# Why the best cutoff radius hardly moves

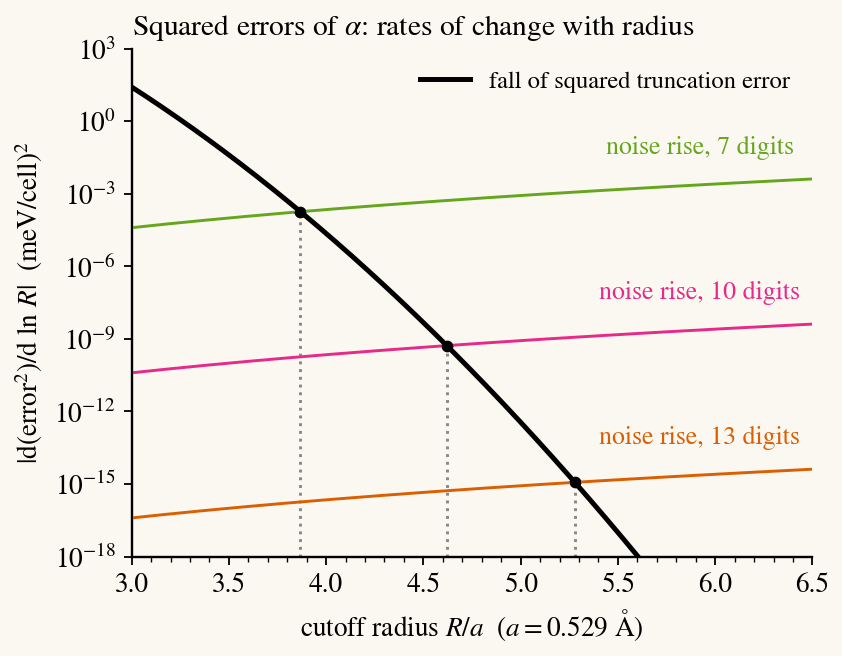

For a model ion of valence 4, $\alpha$ is the integral of the tabulated pseudopotential plus $Ze^2/r$. An error function of width $a$ removes the Coulomb tail, and integration stops at $R$. With unbiased rounding and a fixed last-digit unit for each table, the total squared error is least at the black dots.

Three more digits cut the squared noise a millionfold. Why does the optimum shift so little, and less the second time?

- **A.** The noise rises steeply enough to pin it.
- **B.** The truncation error decays exponentially in $R$.
- **C.** The truncation error decays as a Gaussian in $R$.
- **D.** Extra digits reduce the noise by ever smaller factors.

**Answer: C.** Square the three dotted-line positions: the squares are almost evenly spaced. The black curve follows $e^{-2x^2}$, with $x=R/a$, so against level noise six decades would cost $\Delta x^2=3\ln 10\approx6.9$. The noise's gentle rise trims this to about 6.5.

- **A fails:** the coloured curves climb only two decades across the whole axis. Flattening them would barely widen the shifts.
- **B fails:** the black curve would be straight on this logarithmic scale, and the shifts wouldn't shrink.
- **D fails:** the coloured curves are equally spaced.